# Measurement delay and the apparent time exponent in the reaction–diffusion model

## Premises

**Student:** A transistor is stressed for a time $t$, and its threshold shift is read a delay $t_m$ after the stress is removed. Part of the damage recovers in between, so each reading is too low. Why should that change the slope of a log–log plot, let alone raise it?

**Lecturer:** Multiplying all readings by one factor would leave the slope alone. We shall find that the surviving fraction depends on $t_m/t$, so that a fixed delay takes a larger share from the early readings than from the late ones. If $V_m(t)$ is the magnitude of the threshold shift read after a stress of duration $t$, the quantity to calculate is the local slope

$$n_{\mathrm{app}}=\left(\frac{\partial\ln V_m}{\partial\ln t}\right)_{t_m}.\tag{1}$$

I write $\tau$ for the running time, counted from the start of stress, and I take a model transistor with six premises.

1. **Traps.** The interface at $x=0$ has $N_0$ hydrogen-passivated bonds per unit area. Breaking one creates one trap and releases one hydrogen atom. The trap density $N(\tau)$ starts from zero and stays far below $N_0$. Each trap carries one elementary charge $q$ and no other charge changes, so the threshold shift has the magnitude $V=qN/C_{\mathrm{ox}}$, where $C_{\mathrm{ox}}$ is the gate capacitance per unit area.

2. **Reaction.** The traps obey $dN/d\tau=k_fN_0-k_rNc_H$, where $c_H$ is the concentration of free hydrogen atoms at the interface. The breaking coefficient $k_f$ is constant under stress and zero without it. The repassivation coefficient $k_r$ is constant throughout.

3. **Diffusion control.** The reaction is taken in the fast limit, in which $k_f$ and $k_r$ tend to infinity at a fixed ratio.

4. **Transport.** Hydrogen moves as a neutral species of $p$ atoms, with $p=1$ for atoms and $p=2$ for molecules. It diffuses with a constant coefficient $D$ in the half-space $x>0$, which is initially free of it. Its concentration $c(x,\tau)$ is counted in hydrogen atoms per unit volume. The boundary value $c_0(\tau)=c(0,\tau)$ is in mass-action equilibrium with the free atoms, $c_0=\kappa c_H^{\,p}$, with a constant $\kappa$.

5. **Conservation.** All released hydrogen is in the diffusing species, so $N(\tau)=\int_0^\infty c(x,\tau)\,dx$.

6. **Measurement.** Each point of the curve comes from a fresh, identical device, stressed without interruption from $\tau=0$ to $\tau=t$ and read at $\tau=t+t_m$.

**Student:** A parametric sweep is not an instantaneous reading. What is $t_m$ for a sweep?

**Lecturer:** It is the time from the removal of stress to the moment at which the threshold is recorded. I take the whole sweep to be free of stress, with $k_f=0$, and I assign the reading to its end. With this convention $t_m$ is the duration of the sweep.

## The condition at the interface

**Student:** The rate equation contains the product $Nc_H$, so the problem is nonlinear. How can you follow a recovery in closed form?

**Lecturer:** Premise 3 turns the rate equation into a boundary condition. Divide it by $k_r$:

$$\frac{1}{k_r}\frac{dN}{d\tau}=\frac{k_f}{k_r}N_0-Nc_H .$$

In the fast limit the left side vanishes wherever $dN/d\tau$ is finite. Under stress this leaves $Nc_H=k_fN_0/k_r$. Raising it to the power $p$ and using $c_0=\kappa c_H^{\,p}$ gives

$$N^p\,c_0=K,\qquad K=\kappa\left(\frac{k_fN_0}{k_r}\right)^{p},\qquad 0<\tau<t.\tag{2}$$

During the delay $k_f=0$, so the same limit gives $Nc_H=0$. As long as traps remain, this means

$$c_0=0,\qquad \tau>t.\tag{3}$$

The nonlinearity is thus confined to the stress phase. During the delay the interface is a perfect sink, and that is a linear condition.

**Student:** With an infinitely fast reaction and a perfect sink, why don't all the traps vanish at once?

**Lecturer:** Each repassivation needs a hydrogen atom, and by premise 5 there are just as many of those in the half-space as there are traps. They have to diffuse back to $x=0$ before they can react. I shall solve the problem with condition (3) and then confirm that $N$ stays positive, which is what (3) requires.

## The trap density remembers the boundary concentration

**Student:** Then you need the whole hydrogen profile at the end of stress as the initial condition for the recovery.

**Lecturer:** The history of the boundary value carries the same information. The diffusion equation

$$\frac{\partial c}{\partial\tau}=D\frac{\partial^2c}{\partial x^2}$$

is linear and holds through both phases with the same $D$. Take its Laplace transform in $\tau$, with variable $z$, and mark transforms by a tilde. Since $c(x,0)=0$, the result is $z\tilde c=D\,\partial^2\tilde c/\partial x^2$. The solution that stays bounded at large $x$ is

$$\tilde c(x,z)=\tilde c_0(z)\,e^{-x\sqrt{z/D}} .$$

Premise 5 tells us to integrate this over $x$:

$$\tilde N(z)=\tilde c_0(z)\sqrt{\frac{D}{z}} .$$

The factor $\sqrt{D/z}$ is the transform of $\sqrt{D/(\pi\tau)}$. The convolution theorem, which applies to locally integrable functions of at most exponential growth, therefore gives

$$N(\tau)=\sqrt{\frac{D}{\pi}}\int_0^\tau\frac{c_0(s)}{\sqrt{\tau-s}}\,ds.\tag{4}$$

Neither (2) nor (3) entered this derivation, so (4) holds under stress, during the delay and across the switch between them.

## The true exponent

**Student:** You still don't know $c_0$ under stress, because (2) ties it to the unknown $N$.

**Lecturer:** Equations (2) and (4) are two relations for those two functions. Try $c_0(s)=Cs^{n-1/2}$ with constants $C$ and $n>0$. Substituting $s=\tau u$ in (4) gives

$$N(\tau)=C\sqrt{\frac{D}{\pi}}\;\tau^n\int_0^1u^{n-1/2}(1-u)^{-1/2}\,du .$$

The beta function is defined by $\mathrm B(a,b)=\int_0^1u^{a-1}(1-u)^{b-1}du$ and equals $\Gamma(a)\Gamma(b)/\Gamma(a+b)$ for positive $a$ and $b$. I abbreviate the value that occurs here as

$$B\equiv\mathrm B\!\left(n+\tfrac12,\tfrac12\right)=\frac{\sqrt\pi\;\Gamma(n+\frac12)}{\Gamma(n+1)} .$$

The trap density under stress is then

$$N(\tau)=A\tau^n,\qquad A=CB\sqrt{\frac{D}{\pi}}.\tag{5}$$

Now impose (2). The product $N^pc_0=A^pC\,\tau^{pn+n-1/2}$ has to be the constant $K$. The power of $\tau$ must vanish and $A^pC$ must equal $K$, so

$$n=\frac{1}{2(p+1)},\qquad A^{p+1}=KB\sqrt{\frac{D}{\pi}}.\tag{6}$$

This gives $n=1/4$ for diffusing atoms and $n=1/6$ for diffusing molecules. I call $n$ the true exponent, since it is the slope that a reading without delay would show.

**Student:** With $n<1/2$ your boundary concentration diverges at $\tau=0$. Doesn't that spoil the solution?

**Lecturer:** The singularity $s^{n-1/2}$ is integrable, so (4) converges, and the total amount of hydrogen, $A\tau^n$, goes to zero as $\tau\to0$. The solution therefore meets the empty initial state, the diffusion equation and condition (2) at each $\tau>0$. This power-law solution is the stress phase that I use from here on.

## What survives the delay

**Lecturer:** The boundary history is now complete: $c_0=Cs^{n-1/2}$ up to $s=t$, and zero afterwards. Evaluate (4) at $\tau=t+t_m$. The delay adds nothing to the range of integration, but it enters the kernel:

$$N(t+t_m)=C\sqrt{\frac{D}{\pi}}\int_0^t\frac{s^{n-1/2}}{\sqrt{t+t_m-s}}\,ds .$$

Put $s=tu$, introduce the ratio $\xi=t_m/t$, and use (5) to eliminate $C$. The result is

$$N(t+t_m)=At^n\,R(\xi),\qquad R(\xi)=\frac1B\int_0^1\frac{u^{n-1/2}}{\sqrt{1+\xi-u}}\,du.\tag{7}$$

Here $R$ is the surviving fraction of the traps. The definition of $B$ gives $R(0)=1$. The integrand is positive, so $R>0$ for each finite delay, which confirms the assumption behind (3). By premise 1 the reading is

$$V_m(t)=\frac{qA}{C_{\mathrm{ox}}}\,t^n\,R(t_m/t).\tag{8}$$

**Student:** The diffusion coefficient has dropped out of $R$. Surely faster diffusion means faster recovery.

**Lecturer:** It also means that the hydrogen has gone deeper during stress. The stress spreads it over a length proportional to $\sqrt{Dt}$, and the sink empties a layer proportional to $\sqrt{Dt_m}$. Their ratio is $\sqrt\xi$, which contains no $D$.

**Student:** For a short delay I would expand the integrand of (7) in powers of $\xi$. That gives a correction proportional to $\xi$, with no square root.

**Lecturer:** The coefficient of your linear term would contain $\int_0^1u^{n-1/2}(1-u)^{-3/2}du$, which diverges at $u=1$. So that expansion does not exist, and we should first move $\xi$ out of the kernel. Substitute

$$u=\frac{1+\xi}{1+w^2},\qquad 1+\xi-u=\frac{(1+\xi)\,w^2}{1+w^2},\qquad du=-\frac{2(1+\xi)\,w}{(1+w^2)^2}\,dw .$$

The end $u=1$ becomes $w=\sqrt\xi$, and $u\to0$ becomes $w\to\infty$. The powers of $1+\xi$ add up to $(n-\frac12)-\frac12+1=n$. Those of $1+w^2$ add up to $(\frac12-n)+\frac12-2=-n-1$, and the factors $w$ cancel. Hence

$$R(\xi)=\frac2B\,(1+\xi)^n\int_{\sqrt\xi}^\infty\frac{dw}{(1+w^2)^{n+1}} .$$

Since $R(0)=1$, the integral from zero to infinity equals $B/2$. Subtracting the part below $\sqrt\xi$ gives

$$R(\xi)=(1+\xi)^n\left[1-\frac2B\int_0^{\sqrt\xi}\frac{dw}{(1+w^2)^{n+1}}\right].\tag{9}$$

This integrand is smooth at $w=0$. For $\xi<1$ its binomial series can be integrated term by term, and the integral is $\sqrt\xi-\frac13(n+1)\xi^{3/2}+\dots$. Multiplying by $(1+\xi)^n=1+n\xi+\dots$ we obtain

$$R(\xi)=1-\frac{2}{B}\sqrt\xi+n\xi+O(\xi^{3/2}).\tag{10}$$

**Student:** Can you get the coefficient $2/B$ without that substitution?

**Lecturer:** At the end of stress the boundary value drops by $c_0(t)=Ct^{n-1/2}$. Equation (4) is linear, and a downward step of that height, held for a time $t_m$, removes $2c_0(t)\sqrt{Dt_m/\pi}$ traps per unit area. Divide this by $N(t)=CB\sqrt{D/\pi}\;t^n$ and you have $2\sqrt\xi/B$, the second term of (10). The square root is thus the hydrogen collected by a sink that is switched on suddenly.

## The measured slope

**Lecturer:** Take the logarithm of (8) and apply definition (1). At fixed $t_m$ we have $d\xi/d\ln t=-\xi$, so

$$n_{\mathrm{app}}=n+\delta(\xi),\qquad \delta(\xi)=-\frac{\xi R'(\xi)}{R(\xi)},\tag{11}$$

where the prime denotes $d/d\xi$. I call $\delta$ the excess slope.

To find $R'$, differentiate (9) by the product rule. The prefactor contributes $nR/(1+\xi)$. The upper limit of the integral contributes $-(2/B)(1+\xi)^n(1+\xi)^{-n-1}/(2\sqrt\xi)$. Together they give

$$R'(\xi)=\frac{1}{1+\xi}\left[nR-\frac{1}{B\sqrt\xi}\right].$$

Insert this in (11) and combine $n-n\xi/(1+\xi)=n/(1+\xi)$:

$$n_{\mathrm{app}}=\frac{1}{1+\xi}\left[n+\frac{\sqrt\xi}{B\,R(\xi)}\right].\tag{12}$$

Under the six premises this holds for any $\xi>0$. For a short delay, (10) gives $1/R=1+2\sqrt\xi/B+O(\xi)$, and $1/(1+\xi)=1-\xi+O(\xi^2)$. Multiplying out,

$$n_{\mathrm{app}}=n+\frac{\sqrt\xi}{B}+\left(\frac{2}{B^2}-n\right)\xi+O(\xi^{3/2}).\tag{13}$$

To leading order in a fixed delay $t_m\ll t$, the measured slope is therefore

$$\boxed{\;n_{\mathrm{app}}\simeq n+\frac{\sqrt{t_m/t}}{\mathrm B\!\left(n+\frac12,\frac12\right)}\;}\tag{14}$$

**Student:** The loss in (10) has a minus sign and a factor 2. Your correction has neither.

**Lecturer:** To leading order $\ln R=-(2/B)\,t_m^{1/2}t^{-1/2}$. Differentiating with respect to $\ln t$ multiplies this by $-1/2$, which removes both the sign and the factor. So at this order the excess slope is half the fraction of traps lost during the delay.

**Student:** The reading is taken at $t+t_m$. Perhaps the excess comes from plotting it against the wrong time.

**Lecturer:** Plot it against $t+t_m$, then. Since $d\ln(t+t_m)/d\ln t=1/(1+\xi)$, the new slope is $(1+\xi)\,n_{\mathrm{app}}$, and by (12) that is $n+\sqrt\xi/(BR)$. The square-root term is still there. Relabelling the time axis changes the slope at order $\xi$, so it cannot cancel a term of order $\sqrt\xi$.

## The sign of the excess

**Student:** Formula (14) is the start of a series. It cannot show that a delay raises the exponent whatever its length.

**Lecturer:** For that we return to (7). When $\xi>0$ the kernel is bounded and smooth on the whole interval, so we may differentiate under the integral:

$$-\xi R'(\xi)=\frac{1}{2B}\int_0^1\frac{u^{n-1/2}}{\sqrt{1+\xi-u}}\;\frac{\xi}{1+\xi-u}\,du .$$

Divide by $R$. The excess $\delta$ is then one half of an average of $\xi/(1+\xi-u)$, taken with the positive integrand of (7) as the weight. For $0<u<1$ the averaged quantity lies strictly between $\xi/(1+\xi)$ and 1. Consequently

$$\frac{\xi}{2(1+\xi)}<\delta(\xi)<\frac12.\tag{15}$$

A fixed delay of any length thus raises the slope in this model, and by less than $1/2$. As $\xi\to\infty$ the two bounds meet and $n_{\mathrm{app}}\to n+\frac12$. As $\xi\to0$, (13) gives $n_{\mathrm{app}}\to n$.

The full slope (12) stays between $n$ and $n+\frac12$ and sinks only slowly toward the true exponent as the stress gets longer. I have plotted it against the stress time for a fixed delay of 5 s, assuming molecular diffusion with $p$ equal to 2. The leading-order formula (14), drawn beside it, follows it closely for $t\gg t_m$, but overshoots once $t$ is comparable to $t_m$ and breaks the upper bound at the shortest stress times.

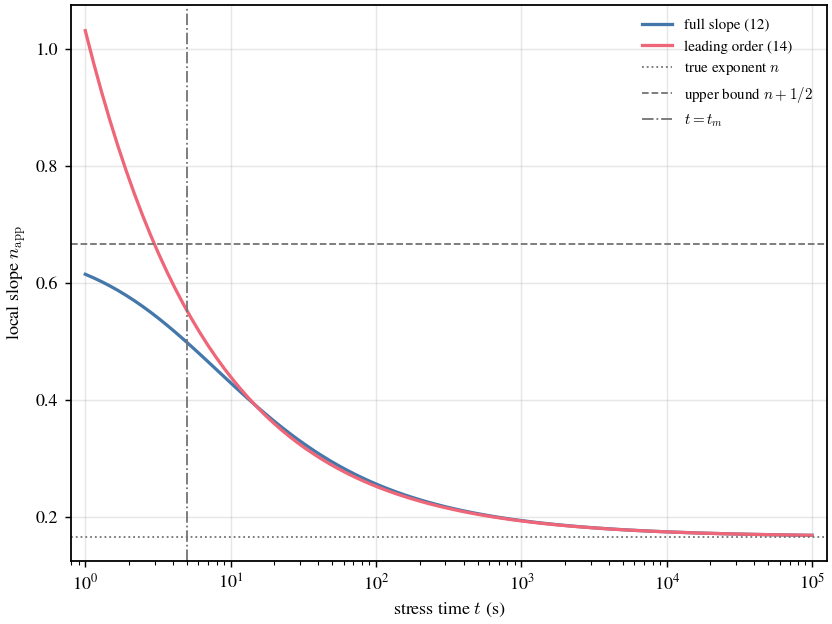

**Student:** That is a local slope. What if I draw a straight line through two readings?

**Lecturer:** For readings at $t_1<t_2$, equation (8) gives the slope

$$n+\frac{\ln\left[R(t_m/t_2)/R(t_m/t_1)\right]}{\ln(t_2/t_1)} .$$

By (11) and (15), $R$ decreases strictly with $\xi$. Hence $R(t_m/t_2)>R(t_m/t_1)$, and your line is steeper than $n$ as well.

**Student:** Suppose I use slower sweeps for the longer stress times. Does the conclusion survive?

**Lecturer:** That changes the premise of a fixed delay. Let $t_m\propto t^\gamma$, so that $d\xi/d\ln t=(\gamma-1)\xi$. The step that led to (11) now gives

$$\frac{d\ln V_m}{d\ln t}=n+(1-\gamma)\,\delta(\xi).\tag{16}$$

The slope is raised for $\gamma<1$ and lowered for $\gamma>1$. For $\gamma=1$ the delay is a fixed fraction of the stress time, all readings are reduced by the same factor, and the slope is $n$. So the statement that delay raises the exponent needs its condition on the delay, and a fixed delay is the case $\gamma=0$.

## The projected lifetime

**Student:** The reading is too low and the slope is too high. Might the two errors cancel in a lifetime projection?

**Lecturer:** They cancel for one particular failure criterion. Define the lifetime $t_L$ as the stress time at which the undisturbed shift reaches a criterion $V_c$, under the same stress and the same premises. Let $V$ be the undisturbed shift at time $t$, and put $L=\ln(V_c/V)$. Equation (5) gives $\ln(t_L/t)=L/n$.

The projection starts from the reading $RV$ and follows the tangent of slope $n_{\mathrm{app}}$. It reaches $V_c$ at a time $t_P$ with $\ln(t_P/t)=(L-\ln R)/n_{\mathrm{app}}$. Subtracting the two logarithms and using $n_{\mathrm{app}}=n+\delta$,

$$\ln\frac{t_P}{t_L}=\frac{-n\ln R-\delta L}{n\,n_{\mathrm{app}}}.\tag{17}$$

The first term in the numerator is positive and comes from the low reading. The second comes from the steep slope and grows with the distance of the extrapolation. They cancel at

$$L^*=-\frac{n\ln R}{\delta},$$

which tends to $2n$ for a short delay, because then $-\ln R\simeq2\delta$. For $L>L^*$ the projected lifetime is shorter than the true one, and for $L<L^*$ it is longer.

## A slow sweep in a long test

**Student:** Take a sweep of 5 s in a test of 1000 s. The delay is 0.50 % of the stress time. How much can that matter?

**Lecturer:** Assume molecular diffusion, with $p$ equal to 2 as a parameter of the model, so that it has $n=1/6$, or 0.1667, and $B$ equals 2.587. The small parameter is $\sqrt\xi$, which is 0.0707. Formula (14) then gives an excess of 0.0273 and an apparent exponent of 0.1940.

The full expression (9) gives a surviving fraction of 0.9462, so 5.4 % of the shift is lost during the sweep. With this fraction, (12) gives a slope of 0.1946, which exceeds the true exponent by 16.7 %. The leading term accounts for 97.9 % of that excess. Two earlier points of the test, read with the same sweep, are affected more strongly:

| Stress time (s) | $\xi$ | $R$ from (9) | Leading-order slope (14) | Full slope (12) |
|---|---|---|---|---|
| 10 | 0.50 | 0.572 | 0.4400 | 0.4298 |
| 100 | 0.050 | 0.837 | 0.2531 | 0.2571 |
| 1000 | 0.0050 | 0.946 | 0.1940 | 0.1946 |

**Student:** And what lifetime would I project from the last point?

**Lecturer:** Assume an undisturbed shift of 10 mV at 1000 s and a failure criterion of 50 mV, both as parameters of the model. The sweep reads 9.46 mV. Here $L$ is 1.61 and $L^*$ is 0.330, so the error in the slope outweighs the error in the reading. The model's true lifetime is 1.56 × 10⁷ s, while the tangent projects 5.19 × 10⁶ s. The sweep of 5 s has shortened the projected lifetime by a factor of 3.0.